# Gauge freedom of stress and energy densities

## Premises

Hartree atomic units are used. Indices $a,\dots,f$ run over $x,y,z$ and are summed when repeated, $\epsilon_{abc}$ is the Levi-Civita symbol, and stress is positive in tension.

Independent electrons move in a real, local, smooth potential $v(\mathbf r)$ that is periodic with cell $\Omega$. A finite set of Bloch orbitals with fixed occupations $w_i$, which include spin, satisfies

$$-\tfrac12\nabla^2\psi_i+v\psi_i=E_i\psi_i .\tag{1}$$

The density and the kinetic tensor are

$$n=\sum_i w_i|\psi_i|^2,\qquad \tau_{ab}=\sum_i w_i\,\mathrm{Re}\,(\partial_a\psi_i^*\,\partial_b\psi_i).$$

The gradient and Laplacian forms of the kinetic energy density are

$$t_G=\tfrac12\tau_{aa},\qquad t_L=-\tfrac12\sum_i w_i\,\mathrm{Re}\,(\psi_i^*\nabla^2\psi_i),$$

and the kinetic energy per cell is $T=\int_\Omega t_G\,d^3r$.

The potential is counted as a body force of density $-n\nabla v$. A stress field $\sigma_{ab}(\mathbf r)$ is called *admissible* if it is real, smooth, periodic and symmetric and obeys two conditions. The first is force balance,

$$\partial_b\sigma_{ab}=n\,\partial_a v .\tag{2}$$

The second fixes its cell integral through a homogeneous symmetric strain $\eta_{ab}$ applied to the cell and the orbitals:

$$\int_\Omega\sigma_{ab}\,d^3r=\left.\frac{\partial T}{\partial\eta_{ab}}\right|_{\eta=0}.\tag{3}$$

A choice among the admissible fields is called a gauge.

## Statement

**A. Energy densities.** The two kinetic energy densities, and hence the energy densities $t_G+nv$ and $t_L+nv$, differ by

$$t_G-t_L=\tfrac14\nabla^2n .\tag{4}$$

**B. An admissible stress.** The field

$$\sigma^{0}_{ab}=-\tau_{ab}+\tfrac14\delta_{ab}\nabla^2n\tag{5}$$

is admissible.

**C. Gauge freedom.** A field is admissible if and only if it equals $\sigma^0_{ab}+\Delta_{ab}$ with

$$\Delta_{ab}=\epsilon_{acd}\,\epsilon_{bef}\,\partial_c\partial_e A_{df},\tag{6}$$

where $A_{df}$ is real, smooth, periodic and symmetric. Force balance without (3) also leaves a constant symmetric tensor free. A special case of (6), for any real constant $\beta$, is

$$\sigma^{\beta}_{ab}=\sigma^0_{ab}+\beta\,(\partial_a\partial_b-\delta_{ab}\nabla^2)\,n .\tag{7}$$

**D. Integrals.** Both $\Delta_{ab}$ and $\nabla^2n$ integrate to zero over a cell. The Laplacian also integrates to zero over a zero-flux region, meaning a bounded region with a piecewise smooth boundary on which the normal derivative of $n$ vanishes. The individual components of the $\beta$ term in (7) need not do so.

**E. Planar averages.** Let two lattice vectors span the $xy$ plane, and let a bar denote the average over that plane. Then $\bar\sigma_{zz}(z)$, $\bar\sigma_{xz}(z)$ and $\bar\sigma_{yz}(z)$ are the same in all gauges. The in-plane components depend on the gauge; in the family (7),

$$\bar\sigma^\beta_{xx}(z)=\bar\sigma^0_{xx}(z)-\beta\,\bar n''(z),\tag{8}$$

and likewise for $yy$.

## Proof

### A. Energy densities

The product rule gives

$$\nabla^2|\psi_i|^2=2|\nabla\psi_i|^2+2\,\mathrm{Re}\,(\psi_i^*\nabla^2\psi_i).$$

Multiplying by $w_i/4$ and summing over $i$ yields (4).

### B. An admissible stress

By (1), $\nabla^2\psi_i=2(v-E_i)\psi_i$. The divergence of the kinetic tensor is therefore

$$\begin{aligned}\partial_b\tau_{ab}&=\sum_i w_i\,\mathrm{Re}\,(\partial_a\partial_b\psi_i^*\,\partial_b\psi_i+\partial_a\psi_i^*\,\nabla^2\psi_i)\\&=\partial_a t_G+\sum_i w_i\,(v-E_i)\,\partial_a|\psi_i|^2 .\end{aligned}$$

The same substitution turns (4) into $\tfrac14\nabla^2n=t_G+\sum_i w_i(v-E_i)|\psi_i|^2$, whose gradient is

$$\tfrac14\partial_a\nabla^2n=\partial_a t_G+\sum_i w_i\,(v-E_i)\,\partial_a|\psi_i|^2+n\,\partial_a v .$$

Subtracting the first result from the second leaves $\partial_b\sigma^0_{ab}=n\,\partial_av$, which is (2).

Under strain each orbital becomes $\det(1+\eta)^{-1/2}\,\psi_i\big((1+\eta)^{-1}\mathbf r\big)$, which keeps its norm. In the kinetic energy of the strained cell, the substitution $\mathbf r=(1+\eta)\mathbf r'$ cancels the determinant and replaces $\partial_a$ by $\partial'_a-\eta_{ab}\partial'_b+O(\eta^2)$. Hence

$$T(\eta)=T-\eta_{ab}\int_\Omega\tau_{ab}\,d^3r+O(\eta^2).$$

A derivative of a periodic function integrates to zero over a cell, because the contributions of opposite faces cancel. The Laplacian in (5) thus drops out of the cell integral, and (3) follows.

### C. Gauge freedom

*Sufficiency.* Exchanging the index pairs $(c,d)$ and $(e,f)$ in (6) shows that $\Delta_{ab}$ is symmetric when $A_{df}$ is. Its divergence contains $\epsilon_{bef}\,\partial_b\partial_e$, which vanishes because derivatives commute. Its cell integral vanishes because it is a derivative of a periodic field. Adding it therefore preserves (2) and (3).

*Necessity.* Let $\Delta$ be the difference of two smooth, periodic, symmetric solutions of (2), with Fourier coefficients $\tilde\Delta(\mathbf G)$ at the reciprocal lattice vectors $\mathbf G$. Its divergence is zero, so $\tilde\Delta\,\mathbf G=0$ and, by symmetry, $\mathbf G^{\mathsf T}\tilde\Delta=0$. At $\mathbf G=0$ this imposes nothing. That coefficient is the free constant tensor, and (3) sets it to zero.

For $\mathbf G\ne0$ define the matrix $K_{ad}=\epsilon_{acd}G_c$. Equation (6) then reads $\tilde\Delta=-K\tilde AK^{\mathsf T}$. The identity

$$\epsilon_{acd}\,\epsilon_{bed}=\delta_{ab}\delta_{ce}-\delta_{ae}\delta_{cb}\tag{9}$$

gives $KK^{\mathsf T}=G^2\Pi$, where $\Pi=1-\mathbf G\mathbf G^{\mathsf T}/G^2$ projects onto the plane normal to $\mathbf G$. Choose

$$\tilde A=-\frac{K^{\mathsf T}\tilde\Delta K}{G^4}.$$

Then $-K\tilde AK^{\mathsf T}=\Pi\tilde\Delta\Pi=\tilde\Delta$, as required. This $\tilde A$ is symmetric and obeys $\tilde A(-\mathbf G)=\tilde A(\mathbf G)^*$. Its norm is at most that of $\tilde\Delta$ divided by $G^2$, so its Fourier series defines a real, smooth, periodic field.

*The special case.* Inserting $A_{df}=-\beta n\,\delta_{df}$ in (6) and using (9) gives (7). The local pressure $p^\beta=-\tfrac13\sigma^\beta_{aa}$ follows from the trace $\sigma^\beta_{aa}=-2t_G+(\tfrac34-2\beta)\nabla^2n$:

$$p^\beta=\tfrac23\left[t_G+\left(\beta-\tfrac38\right)\nabla^2n\right].\tag{10}$$

By (4), the choice $\beta=3/8$ gives $p=\tfrac23t_G$ and the choice $\beta=1/8$ gives $p=\tfrac23t_L$. The two kinetic energy densities thus correspond to two gauges of the stress.

### D. Integrals

The cell integrals vanish by periodicity, as shown above. For a zero-flux region $V$ with outward unit normal $\boldsymbol\nu$, the divergence theorem gives

$$\int_V\nabla^2n\,d^3r=\oint_{\partial V}\boldsymbol\nu\cdot\nabla n\,dS=0 .$$

By (4) and (10), $t_G$ and $t_L$ have the same integral over $V$, and $\int_Vp^\beta\,d^3r$ equals two thirds of it for every $\beta$.

The tensor term in (7) leaves $\beta\int_V\partial_a\partial_bn\,d^3r$, which is traceless but can be nonzero. For $n=2+\cos x\cos y$, the box $0<x,y<\pi$, $0<z<1$ is a zero-flux region, yet

$$\int_V\partial_x\partial_yn\,d^3r=\int_0^\pi\!\!\int_0^\pi\sin x\,\sin y\,dx\,dy=4 .$$

### E. Planar averages

By periodicity in the plane, averaging removes every term that contains $\partial_x$ or $\partial_y$. What remains of (6) is the term with $c=e=z$:

$$\bar\Delta_{ab}=\epsilon_{azd}\,\epsilon_{bzf}\,\bar A_{df}''(z).$$

It vanishes if $a$ or $b$ equals $z$, which proves that $\bar\sigma_{zz}$, $\bar\sigma_{xz}$ and $\bar\sigma_{yz}$ are unique. The other components are

$$\bar\Delta_{xx}=\bar A_{yy}'',\qquad\bar\Delta_{yy}=\bar A_{xx}'',\qquad\bar\Delta_{xy}=-\bar A_{xy}'' .$$

Setting $A_{df}=-\beta n\,\delta_{df}$ gives (8). Consequently $\int\bar\sigma^\beta_{xx}\,dz$ is independent of $\beta$ between any two planes on which $\bar n'$ has the same value.

## Illustration: the infinite-barrier jellium surface

### Model and profiles

The model consists of independent electrons with $v=0$ for $z>0$ and an infinite barrier at $z=0$. The bulk density is $n_0=3/(4\pi r_s^3)=k_F^3/(3\pi^2)$. A uniform positive background fills $z>z_0$; it fixes $z_0$ through neutrality and exerts no force in this model. The identity (4) and the force balance of (7) are local, so they hold for $z>0$. The half-space is not periodic, and its integrals are evaluated directly.

The orbitals are proportional to $e^{i(q_xx+q_yy)}\sin kz$, with $k>0$ and $q^2+k^2<k_F^2$. With spin and normalisation, the sum over states becomes $2\int d^2q\,(2\pi)^{-2}\,(2/\pi)\int dk$. At fixed $k$, the vector $\mathbf q$ fills a disc of squared radius $Q^2=k_F^2-k^2$, over which the mean of $q_x^2$ is $Q^2/4$. Thus

$$n=\frac1{\pi^2}\int_0^{k_F}Q^2\sin^2kz\,dk,\qquad n''=\frac2{\pi^2}\int_0^{k_F}Q^2k^2\cos2kz\,dk,$$

$$\tau_{xx}=\tau_{yy}=\frac1{4\pi^2}\int_0^{k_F}Q^4\sin^2kz\,dk,\qquad\tau_{zz}=\frac1{\pi^2}\int_0^{k_F}Q^2k^2\cos^2kz\,dk .$$

Since $\cos^2kz-\tfrac12\cos2kz=\tfrac12$, the normal stress is the same at every depth and for every $\beta$:

$$\sigma_{zz}=-\tau_{zz}+\tfrac14n''=-\frac1{2\pi^2}\int_0^{k_F}Q^2k^2\,dk=-P_0,\qquad P_0=\frac{k_F^5}{15\pi^2}.$$

For the other profiles put $u=2k_Fz$ and $s=k/k_F$, and use the integral representation of the spherical Bessel functions $j_l$:

$$C_l(u)=\int_0^1(1-s^2)^l\cos us\,ds=2^l\,l!\,\frac{j_l(u)}{u^l}.$$

With $\sin^2kz=\tfrac12(1-\cos us)$ and $s^2=1-(1-s^2)$,

$$n=n_0\left(1-\tfrac32C_1\right),\qquad\tau_{xx}=P_0\left(1-\tfrac{15}8C_2\right),\qquad n''=30P_0\,(C_1-C_2).\tag{11}$$

Equations (4), (5) and (7), with $\tau_{zz}=P_0+\tfrac14n''$, then give

$$\sigma^\beta_{xx}=-\tau_{xx}+\left(\tfrac14-\beta\right)n'',\qquad t_{G,L}=\tau_{xx}+\tfrac12P_0\pm\tfrac18n'',\tag{12}$$

with the upper sign for $t_G$. At the barrier $C_1=2/3$ and $C_2=8/15$, so $\tau_{xx}=0$ and $n''=4P_0$. There $t_G=P_0$, $t_L=0$ and $\sigma^\beta_{xx}=(1-4\beta)P_0$: the gauge decides the sign of the in-plane stress at the barrier.

### Surface integrals

Integrating $C_l$ from $0$ to $U$ gives $\int_0^1(1-s^2)^l\,s^{-1}\sin Us\,ds$, which tends to $\pi/2$ as $U\to\infty$ by Dirichlet's theorem. Hence $\int_0^\infty C_l\,dz=\pi/(4k_F)$ for both $l=1$ and $l=2$, and (11) gives

$$z_0=\int_0^\infty\Big(1-\frac n{n_0}\Big)dz=\frac{3\pi}{8k_F},\qquad\int_0^\infty(P_0-\tau_{xx})\,dz=\frac{15\pi P_0}{32k_F},\qquad\int_0^\infty n''\,dz=0 .$$

Define the kinetic surface stress $g$ and the kinetic surface energy $\gamma$ by subtracting the bulk values, $-P_0$ and $\tfrac32P_0$, over $z>z_0$. With $\Theta$ the unit step,

$$g=\int_0^\infty\left[\sigma^\beta_{xx}+P_0\,\Theta(z-z_0)\right]dz=\frac{15\pi P_0}{32k_F}-P_0z_0=\frac{k_F^4}{160\pi},$$

$$\gamma=\int_0^\infty\left[t_{G,L}-\tfrac32P_0\,\Theta(z-z_0)\right]dz=-\frac{15\pi P_0}{32k_F}+\tfrac32P_0z_0=\frac{k_F^4}{160\pi}.$$

Neither depends on $\beta$ or on the choice between $t_G$ and $t_L$.

The first moment of the stress does depend on $\beta$. From (11) and $(j_1/u)'=-j_2/u$ follows $zn'=3n_0\,j_2(u)$, which vanishes at both ends of the range. The shift (8) therefore changes the first moment by

$$-\beta\int_0^\infty z\,n''\,dz=-\beta\,\big[zn'-n\big]_0^\infty=\beta n_0 ,$$

and moves the centroid of the integrand of $g$ by $\beta n_0/g$.

### Values

For $r_s$ = 4, the Fermi wave number is $k_F$ = 0.480 bohr$^{-1}$ and the background edge lies at $z_0$ = 1.30 Å. The normal stress is $\sigma_{zz}$ = −5.05 GPa. The table evaluates (11) and (12), with stresses and energy densities in GPa.

| $u$ | $z$ (Å) | $n/n_0$ | $\sigma_{xx}$, $\beta=0$ | $\sigma_{xx}$, $\beta=1/4$ | $\sigma_{xx}$, $\beta=1/2$ | $t_G$ | $t_L$ |
|---|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 5.05 | 0 | -5.05 | 5.05 | 0 |
| 2 | 1.10 | 0.347 | 0.17 | -1.29 | -2.75 | 4.55 | 3.09 |
| 4 | 2.21 | 0.913 | -6.78 | -3.74 | -0.71 | 4.75 | 7.79 |
| 6 | 3.31 | 1.084 | -6.94 | -5.13 | -3.33 | 6.76 | 8.56 |
| $\infty$ | $\infty$ | 1 | -5.05 | -5.05 | -5.05 | 7.58 | 7.58 |

All three stress profiles give the model's surface stress $g$ = 0.164 J/m², and both energy profiles give $\gamma$ = 0.164 J/m². Each increase of $\beta$ by $1/4$ leaves these values unchanged and moves the centroid of the excess stress 4.68 Å in the $+z$ direction.

The in-plane stress at the barrier is tensile for $\beta=0$, zero for $\beta=1/4$ and compressive for $\beta=1/2$, yet all three profiles oscillate towards the same bulk value $-P_0$, which $\sigma_{zz}$ has at every depth. The curves show $\sigma^\beta_{xx}$ from (12) against $u=2k_Fz$ for $r_s$ = 4, with the background edge $z_0$ marked. The signed area between any two of them vanishes over the whole half-space, so they share one surface stress $g$.

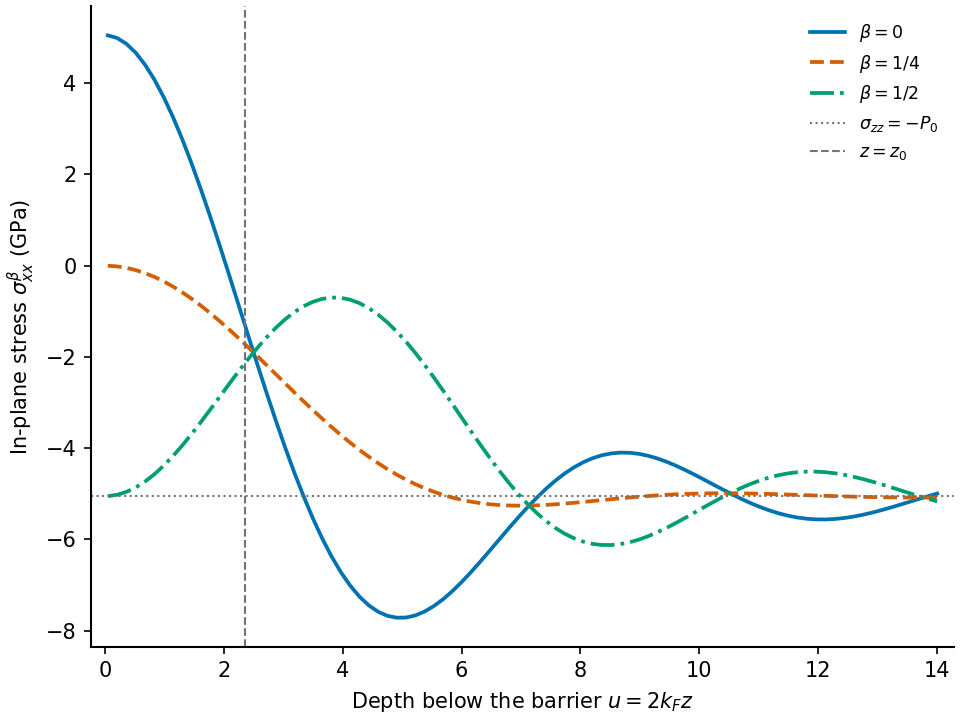

